## Path of the meeting line below a mask edge

**Geometry and premises.** Take a (001) silicon wafer with $x$ along [100], a straight mask edge along $y$, the [010] direction, and $z$ along [001], pointing toward the surface. At $t=0$ the amorphous region is $x>0$, $0<z<H$, with crystal below it and to its left. The bottom front rises at a constant normal speed $v_b>0$, and the side front advances at a constant $v_s>0$. The *meeting line* is the path of their junction in the $xz$ section; extended along $y$, it forms the *meeting sheet*. Its angle $\theta$ is measured from the $+x$ direction, which is parallel to the wafer surface.

**The smallest model has two delays.** Place coarse-grained sites at $(x,z)=(ia,ja)$. Sites with $i=0$ or $j=0$ are crystalline at $t=0$. Every other site crystallises a time $\tau_s$ after its left neighbour or a time $\tau_b$ after its lower neighbour, whichever comes first:

$$T_{i,j}=\min\left(T_{i-1,j}+\tau_s,\;T_{i,j-1}+\tau_b\right).\tag{1}$$

A flat front gains one spacing per delay, so $v_s=a/\tau_s$ and $v_b=a/\tau_b$.

**Closed form.** The solution is

$$T_{i,j}=\min(i\tau_s,\;j\tau_b).\tag{2}$$

On substitution, the two entries of (1) become $\min(i\tau_s,\,j\tau_b+\tau_s)$ and $\min(i\tau_s+\tau_b,\,j\tau_b)$. Each sum exceeds a term of the other entry and drops out, leaving (2). The boundary values are met, and induction on $i+j$ makes the solution unique.

**Where the fronts meet.** The side front arrives first where $i\tau_s<j\tau_b$, and the bottom front where the inequality is reversed. With ties counted for the side front, it takes $m_j=\lfloor j\tau_b/\tau_s\rfloor$ sites of row $j$. Hence

$$0\le ja\,\frac{v_s}{v_b}-m_ja<a.\tag{3}$$

The border is a staircase that stays within one spacing of the straight line $x=z\,v_s/v_b$.

**Twelve sites in numbers.** Assume the model parameters $a$ = 1 nm, $\tau_b$ = 2 s and $\tau_s=\sqrt2\,\tau_b$. Then $v_b$ = 0.500 nm/s and $v_s$ = 0.354 nm/s. Stepping through (1) gives these times in seconds, marked s or b for the front that arrives first.

| | $i=1$ | $i=2$ | $i=3$ |
|---|---|---|---|
| $j=4$ | 2.83 s | 5.66 s | 8 b |
| $j=3$ | 2.83 s | 5.66 s | 6 b |
| $j=2$ | 2.83 s | 4 b | 4 b |
| $j=1$ | 2 b | 2 b | 2 b |

For a depth $H$ = 40 nm, the top row crystallises by 80 s. The side front takes 28 of its sites, so the chord of the staircase rises at 55.0°.

**Comparison with the general statement.** Continuous flat fronts lie at $x=v_st$ and $z=v_bt$. Their junction belongs to both and moves with velocity $(v_s,v_b)$, so

$$\theta=\arctan\frac{v_b}{v_s}.\tag{4}$$

A point crystallises at the time $\min(x/v_s,\,z/v_b)$, which equals (2) at every site, whatever the spacing. The line reaches the surface at $x=Hv_s/v_b$. For the assumed delays this is 28.3 nm, with $\theta=\arctan\sqrt2$ = 54.7°. By (3), the chord of the staircase tends to this angle as $H/a\to\infty$.

**What keeps the corner sharp.** Cut the corner with a facet whose normal is $(\sin\varphi,\cos\varphi)$, with $0<\varphi<\pi/2$. Let it start a distance $d$ from the corner and move at speed $v_\varphi$. Its intersections with the two fronts are separated by

$$L=\frac{d+(v_\varphi-v_s\sin\varphi-v_b\cos\varphi)\,t}{\sin\varphi\cos\varphi}.$$

The facet shrinks away if $v_\varphi<v_s\sin\varphi+v_b\cos\varphi$. If the inequality is reversed, it grows even from $d=0$ and splits the junction in two. Equation (4) is therefore stated for corners at which every intermediate orientation meets the shrinking condition.

**What a ⟨100⟩ edge fixes.** With the origin on an atom, the mirror $x\leftrightarrow z$ maps the diamond structure onto itself and exchanges the [001] and [100] growth directions. If the speed is set by crystallographic orientation alone, it follows that $v_s=v_b$. Then $\theta$ = 45.0°, the ties of the site model lie on $i=j$, and the line surfaces at $x=H$. The meeting sheet is the $(10\bar1)$ plane. At this edge, the unequal delays of the table require an influence that breaks the mirror symmetry.

**An equal inclination does not make a {111} plane.** The {111} planes are inclined to (001) by $\arccos(1/\sqrt3)=\arctan\sqrt2$ = 54.7°. The sheet below a [010] edge, however, has the normal $(\sin\theta,0,-\cos\theta)$. Its angle $\psi$ to the nearest {111} plane obeys

$$\cos\psi=\frac{\sin\theta+\cos\theta}{\sqrt3}\le\sqrt{\frac23}.$$

Thus $\psi$ is at least 35.3° for any speed ratio, and it is 36.4° for $v_b/v_s=\sqrt2$.

**The edge for which the sheet is {111}.** Turn the mask edge to $[1\bar10]$, so that the side front advances along [110]. No cubic symmetry operation takes [110] into [001], so symmetry leaves the speed ratio free. In cubic axes the junction velocity is $(v_s/\sqrt2,\,v_s/\sqrt2,\,v_b)$. The vector $(1,1,-1)$ is perpendicular to the edge, and its scalar product with this velocity is $\sqrt2\,v_s-v_b$. For $v_b/v_s=\sqrt2$ that product vanishes: below a ⟨110⟩ edge the meeting line then runs along [112], and the sheet is the $(11\bar1)$ plane.

How close can the meeting sheet come to a {111} plane at each edge? The plot shows the angle $\psi$ against $v_b/v_s$, with $\theta$ taken from (4) and the ratio treated as free at both edges. Below the [010] edge $\psi$ never falls under 35.3°, its value at $v_b=v_s$, whereas below the $[1\bar10]$ edge $\psi=|\theta-\arctan\sqrt2|$ vanishes at $v_b/v_s=\sqrt2$.

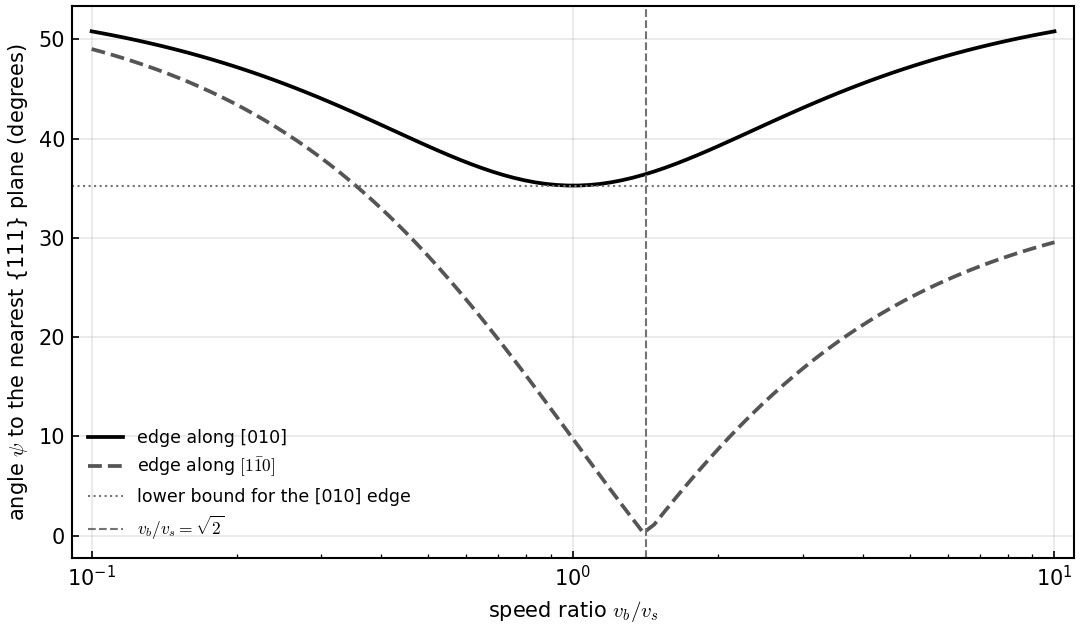

